\section*{Lower bound on an insertion barrier when no insertion occurs}

\subsection*{Question}

I have a reactive molecular dynamics run of a model Si--SiO$_2$ interface, held at a constant temperature $T=1500$~K. The interface contains $N=1000$ equivalent Si--Si bonds. Each has an oxygen atom beside it throughout the run, in position to insert and turn the bond into Si--O--Si. During $t=100$~ps no oxygen atom inserted into any of the bonds.

I want to turn this null result into a lower bound on the insertion barrier $E$. My model treats insertions as Poisson events, independent from bond to bond, with the Arrhenius rate $k=\nu e^{-E/k_{\mathrm B}T}$ per bond. The attempt frequency is an assumed parameter, $\nu=10$~ps$^{-1}$.

My first try was to set the expected number of insertions in the run equal to one, which gives $E=1.786$~eV.

\begin{enumerate}
\item Is that a lower bound at confidence level $0.95$? If not, what is the bound?
\item How long must a run without insertions be to raise the bound to $2.0$~eV?
\item What survives if the bonds are not quite equivalent, or if the oxygen atoms are not in position all the time?
\end{enumerate}

\subsection*{Answer}

No. At the barrier you found, a run without insertions has probability $e^{-1}=0.368$, so your null result does not exclude that barrier or those slightly below it at the level you ask for. The bound at confidence $0.95$ is $E>1.644$~eV. It follows from the probability of seeing nothing.

\subsubsection*{Probability of a run without events}

Take one bond with constant insertion rate $k$. Divide the time $t$ into $m$ equal intervals. For large $m$, the probability of an insertion in one interval is $kt/m$ to leading order, and the intervals are independent. The probability that the bond survives them all is therefore
\begin{equation}
P_1=\lim_{m\to\infty}\left(1-\frac{kt}{m}\right)^m=e^{-kt}.
\end{equation}
The $N$ bonds are independent and have the same rate, so their survival probabilities multiply:
\begin{equation}
P_0=\left(e^{-kt}\right)^N=e^{-\mu},\qquad
\mu=Nkt=\nu N t\,e^{-E/k_{\mathrm B}T}.
\label{eq:silence}
\end{equation}
Here $\mu$ is dimensionless. It is the expected number of insertions if each bond keeps the same rate after an event. If a bond can react once and then drops out, equation~\eqref{eq:silence} still holds, because it uses the time before the first event alone.

\subsubsection*{From probability to barrier}

Write the confidence level as $1-\delta$, so that $\delta=0.05$. The barrier at which a run without insertions has probability $\delta$ is the limit $E_{\mathrm L}$. Setting $P_0=\delta$ gives $\mu=\ln(1/\delta)$, and hence an upper limit on the rate per bond,
\begin{equation}
k_{\mathrm U}=\frac{\ln(1/\delta)}{Nt}.
\end{equation}
Since $k$ falls as $E$ rises, an upper limit on the rate is a lower limit on the barrier. Solving $k_{\mathrm U}=\nu e^{-E_{\mathrm L}/k_{\mathrm B}T}$ for the barrier yields
\begin{equation}
E>E_{\mathrm L}=k_{\mathrm B}T\,\ln\!\left[\frac{\nu N t}{\ln(1/\delta)}\right].
\label{eq:bound}
\end{equation}
For your confidence level, $\ln(1/\delta)=2.996$. Replacing this by 3 lowers the bound by $0.18$~meV.

The word ``confidence'' has a definite meaning here. Adopt the rule: claim $E>E_{\mathrm L}$ if the run shows no insertion, and claim nothing otherwise. If the true barrier lies above $E_{\mathrm L}$, the claim is true whenever it is made. If the true barrier is $E_{\mathrm L}$ or less, the claim is false, but then $\mu\ge\ln(1/\delta)$ and the run is free of insertions with probability at most $\delta$. Whatever the barrier, the rule thus produces a false claim in at most a fraction $\delta$ of repeated runs. This is a statement about the rule. A probability distribution for $E$ itself would need a prior distribution as a further premise.

\subsubsection*{Numbers for your run}

The thermal energy is
\begin{equation}
k_{\mathrm B}T=(0.08617~\mathrm{meV\,K^{-1}})(1500~\mathrm{K})
=129.3~\mathrm{meV}.
\end{equation}
The rate limit is
\begin{equation}
k_{\mathrm U}=\frac{2.996}{(1000)(100~\mathrm{ps})}
=0.0300~\mathrm{ns^{-1}},
\end{equation}
which corresponds to a mean waiting time of at least $33.4$~ns per bond. In the logarithm the units ps$^{-1}$ and ps cancel:
\begin{equation}
\ln\!\left[\frac{(10~\mathrm{ps^{-1}})(1000)(100~\mathrm{ps})}{2.996}\right]
=12.72.
\end{equation}
The bound is the product of this number and the thermal energy:
\begin{equation}
E_{\mathrm L}=(0.1293~\mathrm{eV})(12.72)
=1.644~\mathrm{eV}.
\end{equation}
Your first try omitted the denominator in equation~\eqref{eq:bound}. It therefore came out too high by $k_{\mathrm B}T\ln[\ln(1/\delta)]=0.142$~eV.

The table shows how the probability of your null result depends on the true barrier.

\begin{center}
\begin{tabular}{ccc}
$E$ (eV) & expected number $\mu$ & probability $P_0$\\
\hline
$1.6$ & $4.21$ & $0.0149$\\
$1.644$ & $3.00$ & $0.0500$\\
$1.8$ & $0.896$ & $0.408$\\
$2.0$ & $0.191$ & $0.826$\\
\end{tabular}
\end{center}

A barrier of $1.6$~eV is excluded at your confidence level. The two highest barriers in the table both make a run without insertions more probable than $\delta$, so neither is excluded. The null result gives a lower bound and no upper bound: $P_0$ tends to one as $E$ grows.

The plot below shows $P_0$ against the true barrier for your run, with $T=1500$~K, $N=1000$, $t=100$~ps and $\nu=10$~ps$^{-1}$ held fixed. The curve crosses $\delta$ at $E_{\mathrm L}=1.644$~eV, and at the barrier of your first try, $1.786$~eV, it has already risen to $0.368$.

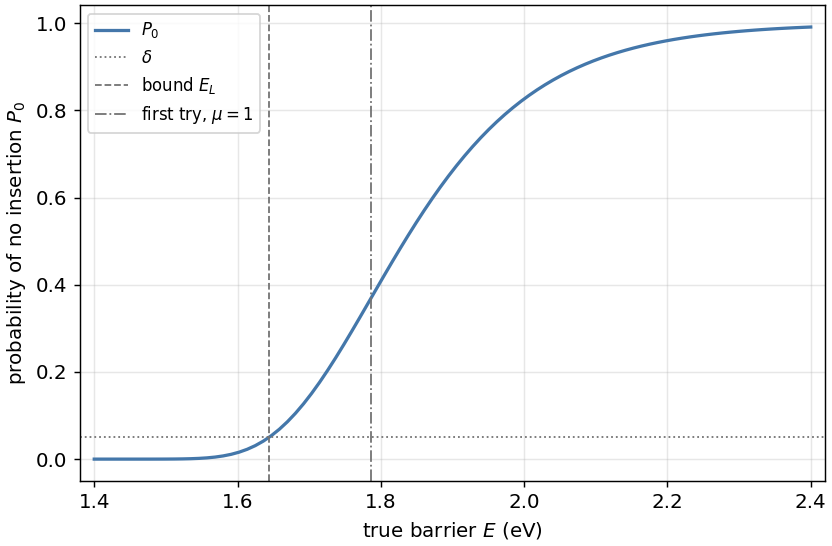

\subsubsection*{Run length for a higher bound}

Set $E_{\mathrm L}$ in equation~\eqref{eq:bound} equal to the target $E_*=2.0$~eV and solve for the time:
\begin{equation}
t_*=\frac{\ln(1/\delta)}{\nu N}\,e^{E_*/k_{\mathrm B}T}
=\frac{2.996}{(10~\mathrm{ps^{-1}})(1000)}
\exp\!\left(\frac{2.0~\mathrm{eV}}{0.1293~\mathrm{eV}}\right)
=1.57~\mathrm{ns}.
\end{equation}
That is $15.7$ times your present run. The whole of $t_*$ must pass without an insertion. At fixed temperature the product $Nt$ sets the bound, so a larger interface with proportionally more equivalent bonds serves as well as a longer run. Each factor of ten in $Nt$ raises the bound by $k_{\mathrm B}T\ln 10=0.298$~eV.

\subsubsection*{The attempt frequency}

The simulation limits the rate $k$. The step from rate to barrier uses your assumed $\nu$, and $\nu$ enters equation~\eqref{eq:bound} in the same way as $N$ and $t$. If $\nu$ is ten times smaller, the bound falls to $1.35$~eV; if it is ten times larger, the bound rises to $1.94$~eV. The limit $k_{\mathrm U}$ stays the same in both cases.

An activation entropy $S$ can be treated explicitly. Write $k=\nu_0e^{-G/k_{\mathrm B}T}$ with $G=E-TS$. Equation~\eqref{eq:bound} with $\nu_0$ in place of $\nu$ then bounds the free-energy barrier $G$, and the bound on $E$ is higher by $TS$ if $S$ is positive and lower by $T|S|$ if it is negative.

\subsubsection*{Bonds with different barriers}

Let bond $i$ have barrier $E_i$ and rate $k_i=\nu e^{-E_i/k_{\mathrm B}T}$, with a common $\nu$. The survival probabilities still multiply:
\begin{equation}
P_0=\exp\!\left(-t\sum_{i=1}^{N}k_i\right).
\label{eq:unequal}
\end{equation}
The run now limits the sum of the rates, and two different bounds follow.

\textbf{The mean barrier.} Let $\bar E$ be the average of the $E_i$ and put $y_i=(E_i-\bar E)/k_{\mathrm B}T$, so that the $y_i$ sum to zero. From $e^{-y}\ge 1-y$,
\begin{equation}
\frac1N\sum_{i=1}^{N}k_i
=\nu e^{-\bar E/k_{\mathrm B}T}\,\frac1N\sum_{i=1}^{N}e^{-y_i}
\ge \nu e^{-\bar E/k_{\mathrm B}T}.
\end{equation}
If $\bar E\le E_{\mathrm L}$, the mean rate is therefore at least $k_{\mathrm U}$, and $P_0\le\delta$. The bound of $1.644$~eV thus remains valid for the mean barrier.

As a check, let half of the bonds have the barrier $E_{\mathrm L}-\Delta$ and half $E_{\mathrm L}+\Delta$. Equation~\eqref{eq:unequal} then gives $P_0=\delta^{\cosh(\Delta/k_{\mathrm B}T)}$. For an assumed $\Delta=0.1$~eV this is $0.0195$, which is below $\delta$ as required.

\textbf{The lowest barrier.} One weak bond could have a barrier well below the mean. Its rate cannot exceed the sum of all the rates, so the same argument with a single bond gives
\begin{equation}
E_{\min}>k_{\mathrm B}T\ln\!\left[\frac{\nu t}{\ln(1/\delta)}\right]
=0.751~\mathrm{eV}.
\end{equation}
The factor $N$ has gone, and with it $k_{\mathrm B}T\ln N=0.893$~eV of the bound. Equivalence of the bonds is the premise that lets $N$ bonds count as $N$ trials of the same barrier.

\subsubsection*{Oxygen in position for part of the time}

Let $n(t')$ be the number of bonds that have an oxygen atom in position at time $t'$, and let the other bonds have zero insertion rate. For a prescribed history $n(t')$, the probability of no insertion is
\begin{equation}
P_0=\exp\!\left[-k\int_0^t n(t')\,dt'\right]=e^{-kfNt},
\end{equation}
where $f$ is the average fraction of bonds with oxygen in position. Equation~\eqref{eq:bound} then holds with $fNt$ in place of $Nt$. With an assumed $f=0.2$, the bound for equivalent bonds drops from $1.644$~eV to
\begin{equation}
k_{\mathrm B}T\ln\!\left[\frac{f\nu N t}{\ln(1/\delta)}\right]
=1.436~\mathrm{eV}.
\end{equation}
Bonds that no oxygen atom can reach add nothing to $fNt$ and must not be counted.

\subsubsection*{Carrying the bound to a lower temperature}

Suppose that $E$ and $\nu$ are the same at a second temperature $T_2$, and that oxygen is in position throughout. Inserting $E>E_{\mathrm L}$ into the Arrhenius rate limits the mean waiting time per bond at $T_2$:
\begin{equation}
\frac{1}{k(T_2)}>\frac1\nu\left[\frac{\nu N t}{\ln(1/\delta)}\right]^{T/T_2}.
\end{equation}
For $T_2=1200$~K the right-hand side is $802$~ns, compared with $33.4$~ns at $1500$~K. The confidence level is unchanged, because the inequality for the waiting time is true exactly when $E>E_{\mathrm L}$ is true.